# The thermal-noise bound on the energy of a binary low-swing wire

## Premises

**Student:** The energy of charging a wire goes as $CV_s^2$, with $C$ the capacitance and $V_s$ the voltage swing. What stops me from lowering the swing until that product is as small as I like?

**Lecturer:** The wire's voltage fluctuates thermally, and the receiver has to tell two levels apart through the fluctuation. A prescribed error probability therefore sets a least value of $CV_s^2$. We derive it from five premises.

1. The wire is a single node of voltage $V$, with a constant capacitance $C$ to ground. A constant resistance $R$, standing for driver and wire together, joins it to a noiseless source of voltage $u$. The time constant is $\tau=RC$.
2. The source sends $u=0$ for a zero and $u=V_s>0$ for a one. The bits are independent and equally probable.
3. The resistance is a classical heat bath at temperature $T$. Boltzmann's constant is written $k$.
4. The source holds each level until the node has reached equilibrium. This is the limit in which the bit time divided by $\tau$ tends to infinity.
5. The receiver takes one instantaneous sample of $V$ per bit and decides from it. It adds no noise and no offset, and its input capacitance is counted in $C$.

Angle brackets will denote averages over the thermal noise.

## The noise on the node

**Student:** Nothing in that list says that the noise is Gaussian. An error probability depends on the tail of the distribution, so how can you do without that assumption?

**Lecturer:** It follows from the premises. Hold the source at $u$. When the node is at $V$, the capacitor stores $CV^2/2$. The source has delivered the charge $CV$ and so has lost the energy $uCV$. The energy of capacitor and source together is, up to a constant,

$$
U(V)=\frac12CV^2-uCV=\frac12C(V-u)^2-\frac12Cu^2 .
$$

By premises 3 and 4 the charge, and with it $V$, has the Boltzmann distribution, proportional to $e^{-U/kT}$. The last term of $U$ does not depend on $V$ and drops out on normalising. What remains is

$$
p(V\mid u)=\frac{1}{\sigma\sqrt{2\pi}}\exp\left[-\frac{(V-u)^2}{2\sigma^2}\right],
\qquad \sigma^2=\frac{kT}{C}. \tag{1}
$$

The distribution is Gaussian, tails included, because a constant capacitance makes the energy quadratic. Its mean is $u$, and its variance is the same for both bits.

**Student:** But the resistor makes the noise, and $R$ is missing from (1). Shouldn't a wire of lower resistance be quieter?

**Lecturer:** Compute the variance again, starting from the resistor. By the Johnson–Nyquist theorem, a classical resistance at temperature $T$ acts as if in series with a Gaussian noise voltage $\eta(t)$ of zero mean, with

$$
\langle\eta(t)\eta(t')\rangle=2kTR\,\delta(t-t').
$$

This is a one-sided spectral density of $4kTR$ per unit frequency. The current through the resistor charges the capacitor, so Kirchhoff's voltage law reads

$$
\tau\frac{dV}{dt}=u-V+\eta(t). \tag{2}
$$

The equation is linear. Subtracting its average leaves an equation for the fluctuation $\delta V=V-\langle V\rangle$ that does not contain $u$, and its stationary solution is

$$
\delta V(t)=\frac1\tau\int_0^\infty e^{-s/\tau}\,\eta(t-s)\,ds .
$$

Multiply two such expressions taken a time $\Delta\ge0$ apart, and average. The delta function removes one of the two integrals:

$$
\langle\delta V(t)\,\delta V(t+\Delta)\rangle
=\frac{2kTR}{\tau^2}\int_0^\infty e^{-(2s+\Delta)/\tau}\,ds
=\frac{kT}{C}\,e^{-\Delta/\tau}. \tag{3}
$$

At $\Delta=0$ this is the variance in (1). Lowering $R$ lowers the spectral density in proportion to $R$, but widens the band that the node passes in proportion to $1/R$, and the two changes cancel. The resistance sets how long a fluctuation lasts and leaves its size unchanged.

## The decision

**Student:** Then the receiver compares the sample with a threshold. Why should I put the threshold at mid-swing? Another position, or a rule with several thresholds, might make fewer errors.

**Lecturer:** We can treat all such rules together. Write $p_0$ and $p_1$ for the density (1) with $u=0$ and $u=V_s$. A rule is a set $D$ of readings for which the receiver announces a one. It errs when a zero is sent and the reading falls inside $D$, or when a one is sent and the reading falls outside. Each bit has probability $1/2$, so the error probability is

$$
P_e=\frac12\int_D p_0\,dV+\frac12\left(1-\int_D p_1\,dV\right)
=\frac12+\frac12\int_D(p_0-p_1)\,dV. \tag{4}
$$

The last integral is least when $D$ contains the readings at which the integrand is negative and none at which it is positive. The best rule therefore announces a one where $p_1>p_0$. From (1),

$$
\ln\frac{p_1}{p_0}=\frac{V^2-(V-V_s)^2}{2\sigma^2}
=\frac{V_s}{\sigma^2}\left(V-\frac{V_s}{2}\right),
$$

which is positive for $V>V_s/2$ and negative for $V<V_s/2$. No rule based on the sample does better than a single threshold at mid-swing.

To evaluate its error probability, define the Gaussian tail

$$
Q(x)=\frac{1}{\sqrt{2\pi}}\int_x^\infty e^{-y^2/2}\,dy
=\frac12\,\mathrm{erfc}\left(\frac{x}{\sqrt2}\right).
$$

A zero is misread when the fluctuation exceeds $V_s/2$. With the substitution $y=V/\sigma$, the probability of this is $Q(V_s/2\sigma)$. A one is misread when the fluctuation is below $-V_s/2$, which has the same probability because the Gaussian is symmetric.

**Student:** There are two ways to err. Don't I get twice the tail?

**Lecturer:** Each is conditional on a bit that is sent half the time, so the two tails enter with weight $1/2$ each:

$$
P_e=Q\left(\frac{V_s}{2\sigma}\right)
=Q\left(\sqrt{\frac{CV_s^2}{4kT}}\right). \tag{5}
$$

## The bound

**Lecturer:** Now prescribe a target $P$ with $0<P<1/2$, and define the pure number $q$ by

$$
Q(q)=P .
$$

The derivative of $Q$ is $-e^{-x^2/2}/\sqrt{2\pi}$, so $Q$ falls strictly, from $1/2$ at $x=0$ towards zero. Hence $q$ is unique and positive, and $P_e\le P$ is equivalent to $V_s/2\sigma\ge q$. The least swing is

$$
V_{\min}=2q\sigma=2q\sqrt{\frac{kT}{C}}. \tag{6}
$$

Both sides of $V_s\ge V_{\min}$ are positive, so we may square them. Multiplying by $C$ then gives the result:

$$
\boxed{\,CV_s^2\ \ge\ 4kT\,q^2\,} \tag{7}
$$

Under the five premises, (7) is necessary for any decision rule and sufficient for the mid-swing threshold. The factor 4 arises because the distance from either level to the threshold is half the swing, and that distance is squared.

**Student:** The right side has no $C$ in it. A larger capacitance is quieter by (1), so why can't I gain by adding some?

**Lecturer:** Multiply $C$ by four. Then $\sigma$ halves and so does the least swing, but that swing is applied to four times the capacitance, and $CV_{\min}^2$ is unchanged. You can see the same thing in the energy $U$. Carrying the node from its level to the threshold raises $U$ by

$$
\Delta U=\frac12C\left(\frac{V_s}{2}\right)^2=\frac{CV_s^2}{8},
$$

and (5) can be written $P_e=Q\left(\sqrt{2\Delta U/kT}\right)$. The error probability is a function of this energy in units of $kT$. Capacitance and swing enter through that one combination.

**Student:** And if I ask for far fewer errors, how fast does the bound grow?

**Lecturer:** No faster than the logarithm of $1/P$. Shift the variable in the tail integral by $q$, and use $e^{-qy}\le1$ for $y\ge0$:

$$
P=\frac{e^{-q^2/2}}{\sqrt{2\pi}}\int_0^\infty e^{-qy}\,e^{-y^2/2}\,dy
\le\frac12\,e^{-q^2/2}.
$$

Taking logarithms gives $q^2\le2\ln(1/2P)$, and so

$$
4kT\,q^2\le 8kT\ln\frac{1}{2P}. \tag{8}
$$

A value of $CV_s^2$ equal to the right side of (8) is therefore sufficient to meet the target.

## A wire with distributed capacitance

**Student:** I object to premise 1. A wire has its resistance and capacitance spread along its length, so it has more than one voltage. Does the bound survive?

**Lecturer:** Replace premise 1 by a chain of $N$ nodes. Node $i$ has voltage $V_i$ and capacitance $C_i$ to ground, and $C=\sum_iC_i$. Resistors, all at temperature $T$, join neighbouring nodes and join the first node to the source. No resistor leads to ground, so all the charge on the nodes has passed through the source. The energy is then a sum of terms of the earlier form:

$$
U=\sum_i\frac12C_i(V_i-u)^2-\frac12Cu^2 .
$$

The Boltzmann distribution factorises. At any one instant the node voltages are independent Gaussians with mean $u$ and variances $kT/C_i$.

Let the receiver read all $N$ voltages at that instant. The argument from (4) holds unchanged for a list of readings, so the best rule again compares $p_1$ with $p_0$. Now

$$
\ln\frac{p_1}{p_0}
=\sum_i\frac{C_i\left[V_i^2-(V_i-V_s)^2\right]}{2kT}
=\frac{CV_s}{kT}\left(V_w-\frac{V_s}{2}\right),
$$

where $V_w=\sum_iC_iV_i/C$ is the capacitance-weighted mean voltage. The best receiver compares $V_w$ with mid-swing. As a weighted sum of independent Gaussians, $V_w$ is Gaussian, with mean $u$ and variance

$$
\sum_i\left(\frac{C_i}{C}\right)^2\frac{kT}{C_i}=\frac{kT}{C}.
$$

These are the mean and variance in (1). Thus (5) and (7) hold for the chain, with $C$ the total capacitance, for any $N$.

**Student:** My receiver sits at the far end. It can't read the whole wire.

**Lecturer:** Then it sees the variance $kT/C_N$ of the last node, and the steps that led to (7) give $C_NV_s^2\ge4kTq^2$. In terms of the total capacitance this is

$$
CV_s^2\ge4kT\,q^2\,\frac{C}{C_N}.
$$

For a chain of more than one node, $C_N<C$, and your receiver needs a larger swing. Inequality (7) remains necessary for it but is no longer sufficient.

## Finite bit time and repeated samples

**Student:** Back to the single node. Premise 4 gives each bit unlimited time. What happens if I send a bit every $t_b$?

**Lecturer:** Let the source switch at the start of each bit, sample at its end, and keep the threshold at mid-swing. The fluctuation does not depend on $u$, so in its stationary state it keeps the variance $kT/C$ while the source switches. What changes is the mean. Averaging (2) and solving over one bit gives

$$
\langle V(t_b)\rangle-u=\varepsilon\,\big[\langle V(0)\rangle-u\big],
\qquad \varepsilon=e^{-t_b/\tau}.
$$

The mean relaxes towards $0$ or $V_s$ at each moment, so once it lies between them it stays there. At the sampling instant it therefore misses its level by at most $\varepsilon V_s$. For $\varepsilon<1/2$ it is on the correct side of the threshold, at a distance between $(1/2-\varepsilon)V_s$ and $V_s/2$, whatever the earlier bits were. Since $Q$ is decreasing,

$$
Q\left(\frac{V_s}{2\sigma}\right)\le P_e\le Q\left(\frac{(1-2\varepsilon)V_s}{2\sigma}\right).
$$

The left inequality shows that (7) is still necessary for this receiver. The right one shows that the target is met if

$$
V_s\ge\frac{V_{\min}}{1-2\varepsilon}. \tag{9}
$$

**Student:** Suppose I have time to spare instead. Can't I sample the same bit several times and average the noise down?

**Lecturer:** You can, by giving up premise 5. Take $m$ samples of a settled level, spaced by $\Delta$. By (3), their average has the variance

$$
\frac{kT}{m^2C}\sum_{j=1}^m\sum_{l=1}^m e^{-|j-l|\Delta/\tau}.
$$

As $\Delta/\tau$ grows, the terms with $j\ne l$ vanish and the $m$ terms with $j=l$ remain, so the variance tends to $kT/(mC)$. The average is Gaussian, and in this limit the condition becomes $CV_s^2\ge4kTq^2/m$. The price is a sampling period of $(m-1)\Delta$ in each bit. Inequality (7) is the case of one sample.

## From the bound to the energy per bit

**Student:** So far $CV_s^2$ is just a quantity with the dimension of energy. Is it what I pay for each bit?

**Lecturer:** To answer that we need a premise about the drive. Keep the five premises, and let the source change level in a single step. On a rising step the averaged equation (2) gives the mean current $i(t)=(V_s/R)\,e^{-t/\tau}$. The source does the mean work

$$
W=V_s\int_0^\infty i\,dt=CV_s^2 .
$$

By (1), the mean energy stored in the settled capacitor is $C\langle V^2\rangle/2=Cu^2/2+kT/2$. The thermal part is the same at both levels, so the stored energy rises by $CV_s^2/2$. The rest of the work goes to the bath as heat, in agreement with

$$
\int_0^\infty Ri^2\,dt=\frac{V_s^2}{R}\,\frac{\tau}{2}=\frac12CV_s^2. \tag{10}
$$

On a falling step the source is at zero and does no work, and the stored $CV_s^2/2$ becomes heat. So $CV_s^2$ is the energy drawn and dissipated in one rise and one fall.

By premise 2, the four pairs of successive bits, 00, 01, 10 and 11, each have probability $1/4$. The pair 01 draws $CV_s^2$, and the other three draw no mean energy. The mean energy per bit is therefore

$$
E_{\text{bit}}=\frac14CV_s^2\ \ge\ kT\,q^2. \tag{11}
$$

**Student:** That assumes a supply at $V_s$. What if I derive the small swing from a higher rail $V_{dd}$?

**Lecturer:** Model that supply as a noiseless series element that drops $V_{dd}-V_s$ and passes the same charge that the wire receives. Each rise now takes the charge $CV_s$ from the rail, at a cost of $CV_sV_{dd}$. With the same probability $1/4$ and with (6),

$$
E_{\text{rail}}=\frac14CV_sV_{dd}\ \ge\ \frac{q}{2}\,V_{dd}\sqrt{kTC}. \tag{12}
$$

This exceeds (11) by the factor $V_{dd}/V_s$. At a fixed rail voltage its least value grows as $\sqrt C$, although the bound on $CV_s^2$ is independent of $C$.

**Student:** Then is $kTq^2$ at least a thermodynamic minimum for the heat of sending a bit?

**Lecturer:** No, and a different drive shows it. Let an ideal source make each transition in $n$ equal steps, with the node settling after each, and let it take energy back when charge returns to it. The current after a step depends on the height of the step and not on the starting level, so (10) applies with $V_s/n$ in place of $V_s$. The heat per transition is

$$
n\cdot\frac12C\left(\frac{V_s}{n}\right)^2=\frac{CV_s^2}{2n}.
$$

Half of the bit pairs contain a transition, so the mean heat per bit is $CV_s^2/(4n)$. It tends to zero as $n$ grows, while the time per transition grows in proportion to $n$. The two final levels and the noise are as before, so (7) still holds. Inequality (7) rests on the five premises; the energy bound (11) rests on those and on single-step drive from a source at the signal levels.

## Numerical illustration

**Student:** What does this give for a copper wire of 100 fF at 300 K, with a target error probability of 10⁻¹⁵?

**Lecturer:** Treat the wire as the single node of premise 1. The metal enters that model through $R$, which cancelled in (3), so the bound needs no property of copper. Solving $Q(q)=P$ numerically gives $q$ = 7.941, and the formulas give the following values.

| Quantity | Formula | Value |
|---|---|---|
| Thermal energy | $kT$ | 4.14 × 10⁻²¹ J |
| Root-mean-square noise, from (1) | $\sqrt{kT/C}$ | 0.204 mV |
| Least swing, from (6) | $2q\sigma$ | 3.23 mV |
| Least $CV_s^2$, from (7) | $4kTq^2$ | 1.04 × 10⁻¹⁸ J |
| Least mean energy per bit, from (11) | $kTq^2$ | 2.61 × 10⁻¹⁹ J |

In units of $kT$, the least $CV_s^2$ is 252, below the value 271 that the logarithmic estimate (8) gives. At nine tenths of the least swing, (5) gives an error probability of 4.4 × 10⁻¹³, which misses the target.

Compare the exact error probability (5) with the estimate $\frac12e^{-CV_s^2/8kT}$ behind (8), both plotted against $CV_s^2/kT$ so that the curves hold for any capacitance and temperature. The estimate never lies below the exact curve, and it reaches the target $P$ = 10⁻¹⁵ at 271, a little beyond the bound $4q^2$ = 252. Both curves are close to straight lines on the logarithmic scale, so each further factor of ten in reliability costs about the same additional energy.

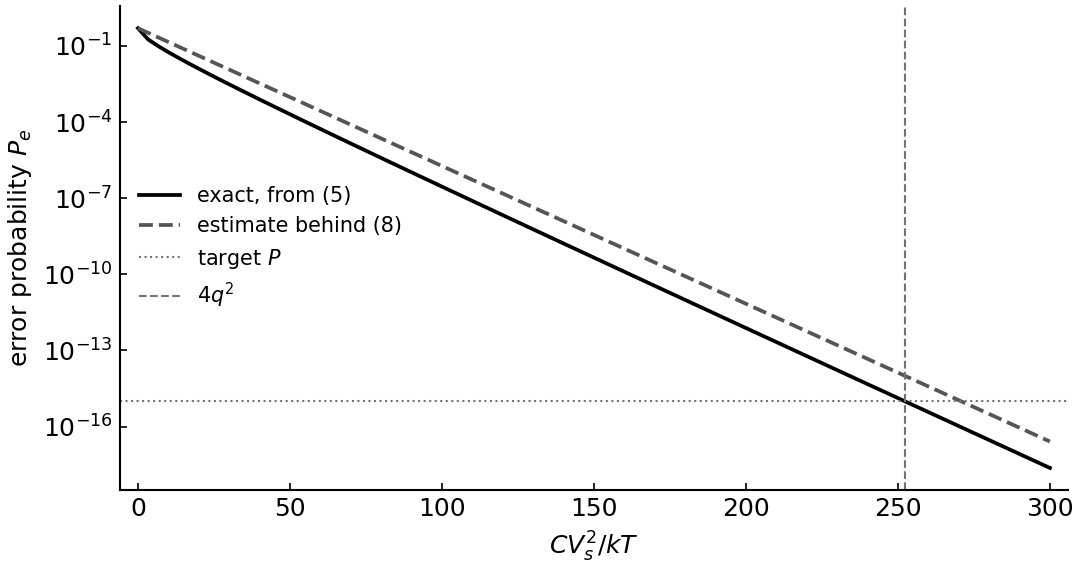

**Student:** And with a finite bit time, or with a higher rail?

**Lecturer:** For the model, assume a time constant of 100 ps and a bit time of 500 ps. Then $\varepsilon$ = 0.00674, and by (9) a swing of 3.28 mV is sufficient. For the settled node fed from an assumed rail of 0.8 V, (12) gives a least mean energy of 6.46 × 10⁻¹⁷ J per bit, which is 247 times the value in the table.

Under the five premises, the wire meets the target with a swing of 3.23 mV and with no smaller one. The corresponding $CV_s^2$ is 1.04 × 10⁻¹⁸ J, and that value is the same for any capacitance at this temperature and error probability.